# The 45° cutoff of two-magnon scattering in a tilted Fe film

**Problem.** An Fe film on GaAs, of thickness $d$ = 2 nm, is kept in resonance at $f$ = 24 GHz while the applied field turns its magnetisation from in plane to normal. The compiled moment is $\mu$ = 2.13 $\mu_B$ per atom (listed by Ekholm 2018). Assume a model film with atom density $n$ = 85 nm⁻³, $g$ = 2.1 and exchange coefficient $D$ = 25 T nm², magnetised uniformly through its thickness, without crystal anisotropy, interface anisotropy or intrinsic damping. The substrate merely supplies weak static defects. Find the cutoff tilt, the applied field there, and the degenerate wavenumbers at 90°, 60° and 50° from the normal.

## Solution

**What is conserved.** Static defects change a magnon's wavevector but preserve its frequency. Golden-rule decay of the uniform mode therefore needs a mode of equal frequency at $k\neq0$.

**Which angle is meant.** With $z$ normal to the film, the magnetisation points along $\mathbf m=(\sin\theta,0,\cos\theta)$, $0\le\theta\le90^\circ$. The in-plane wavevector makes an angle $\varphi$ with $x$. In SI units, $B_s=\mu_0n\mu$ = 2.11 T and $\gamma=g\mu_B/\hbar$. Equilibrium requires the internal field $\mathbf B-B_s\cos\theta\,\hat{\mathbf z}$ to equal $B_i\mathbf m$; we take the stable branch $B_i>0$. The applied field, at angle $\theta_B$ from the normal, is thus

$$B_x=B_i\sin\theta,\qquad B_z=(B_i+B_s)\cos\theta.$$

**Where the linear term originates.** Averaging the magnetostatic kernel $e^{-k|z-z'|}/2k$ over the thickness gives the demagnetising factor of the volume charges,

$$P=\frac{k}{2d}\int_0^d\!\!\int_0^d e^{-k|z-z'|}\,dz\,dz'=1-\frac{1-e^{-kd}}{kd}=\frac{kd}{2}+O(k^2d^2).$$

The surface charges give $(1-e^{-kd})/kd=1-P$. Hence $N=P\,\hat{\mathbf k}\hat{\mathbf k}+(1-P)\,\hat{\mathbf z}\hat{\mathbf z}$, with $0<P<1$ for $k>0$.

**Why $\cos2\theta$ appears.** Project onto the precession axes $\mathbf e_1=(\cos\theta,0,-\sin\theta)$ and $\mathbf e_2=\hat{\mathbf y}$:

$$N_{11}=P\cos^2\theta\cos^2\varphi+(1-P)\sin^2\theta,$$
$$N_{22}=P\sin^2\varphi,\qquad N_{12}=P\cos\theta\sin\varphi\cos\varphi.$$

At $\varphi=0$, volume charges add $P\cos^2\theta$ to $N_{11}$ while weakened surface charges remove $P\sin^2\theta$, leaving a change $P\cos2\theta$.

**From stiffness to frequency.** A deviation $\delta\mathbf m$ produces the field $-(Dk^2+B_sN)\,\delta\mathbf m$. Linearising the Landau–Lifshitz equation $\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B_{\rm eff}$, with $A=B_i+Dk^2$ and $\Omega=\omega/\gamma$, gives

$$\Omega^2=(A+B_sN_{11})(A+B_sN_{22})-B_s^2N_{12}^2.$$

At $k=0$, $\Omega_0=2\pi f/\gamma$ = 0.817 T satisfies $\Omega_0^2=B_i(B_i+B_s\sin^2\theta)$, so

$$B_i=\tfrac12\left(\sqrt{B_s^2\sin^4\theta+4\Omega_0^2}-B_s\sin^2\theta\right).$$

**Why other directions cannot evade the cutoff.** Subtraction yields

$$\begin{aligned}\Omega^2-\Omega_0^2={}&Dk^2(2B_i+Dk^2+B_s\sin^2\theta)+B_sPA\cos2\theta\\&+B_sP\,[A+B_s(1-P)]\sin^2\theta\sin^2\varphi.\end{aligned}\tag{1}$$

For $\theta\le45^\circ$ and $k>0$, the first term is positive and the others are non-negative. No degenerate mode exists, whatever $k$ and $\varphi$.

**Why degenerate modes exist beyond 45°.** The initial slope is

$$\left.\frac{\partial\Omega^2}{\partial k}\right|_{k=0}=\frac{B_sd}{2}\left[B_i\cos2\theta+(B_i+B_s)\sin^2\theta\sin^2\varphi\right].$$

For $\theta>45^\circ$ it is negative within an angle $\varphi_c$ of $\pm x$, where

$$\sin^2\varphi_c=\frac{-B_i\cos2\theta}{(B_i+B_s)\sin^2\theta}.$$

In these directions the frequency first falls; exchange makes it grow without bound at large $k$, so it recrosses $\Omega_0$.

The plot below shows the magnon frequency from (1) at $\varphi=0$, measured from the uniform mode, for $d$ = 2 nm and with the field adjusted at each tilt to keep $f$ = 24 GHz. As $\theta$ decreases from 90°, the dip becomes shallower and the recrossing, marked at the degenerate wavenumber $k_*$, moves towards $k=0$. At $\theta$ = 45° the dip has vanished and the frequency only rises.

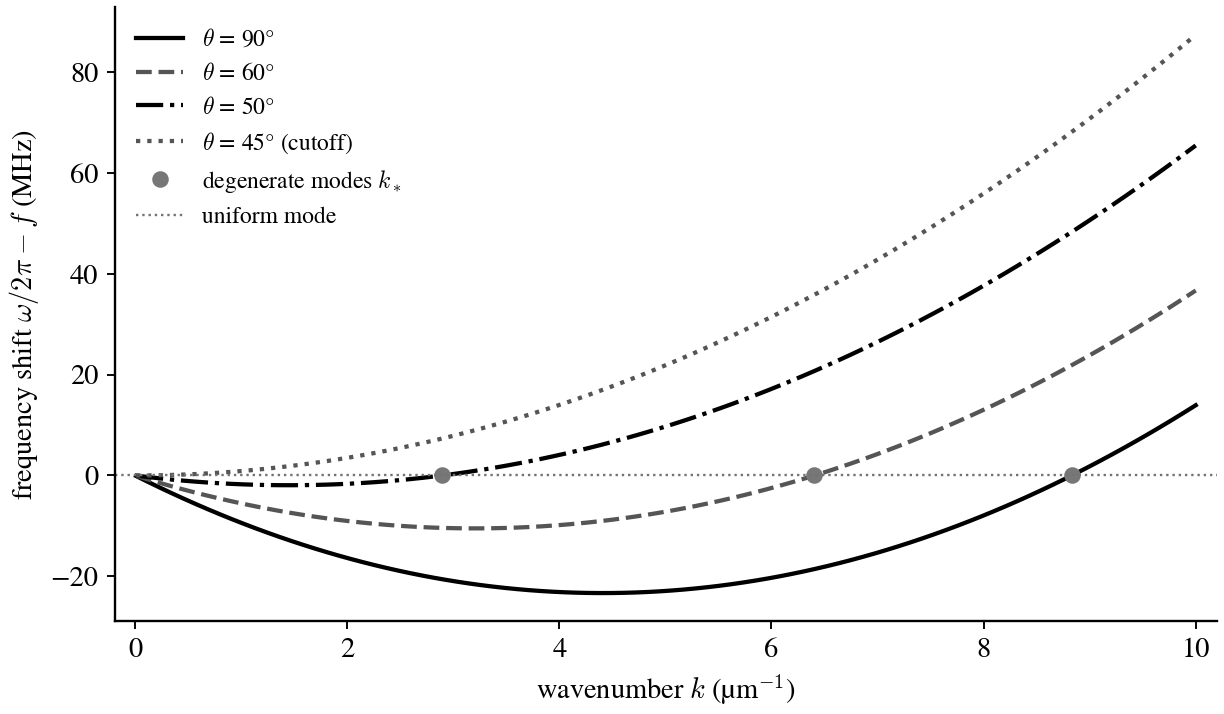

**The model's numbers.** Solving $\Omega=\Omega_0$ numerically from (1) at $\varphi=0$ gives the degenerate wavenumber $k_*$.

| $\theta$ | $B_i$ (T) | $B$ (T) | $\theta_B$ | $\varphi_c$ | $k_*$ (m⁻¹) |
|---|---|---|---|---|---|
| 90° | 0.279 | 0.279 | 90.0° | 20.0° | 8.83 × 10⁶ |
| 60° | 0.346 | 1.26 | 13.7° | 17.8° | 6.41 × 10⁶ |
| 50° | 0.406 | 1.65 | 10.9° | 12.6° | 2.90 × 10⁶ |
| 45° | 0.445 | 1.83 | 9.9° | 0° | none |
| 0° | 0.817 | 2.93 | 0° | none | none |

**The cutoff angle belongs to the magnetisation.** Two-magnon decay is absent for $\theta\le45^\circ$. At the cutoff $\tan\theta_B=B_i/(B_i+B_s)$, so the applied field of 1.83 T lies 9.9° from the normal.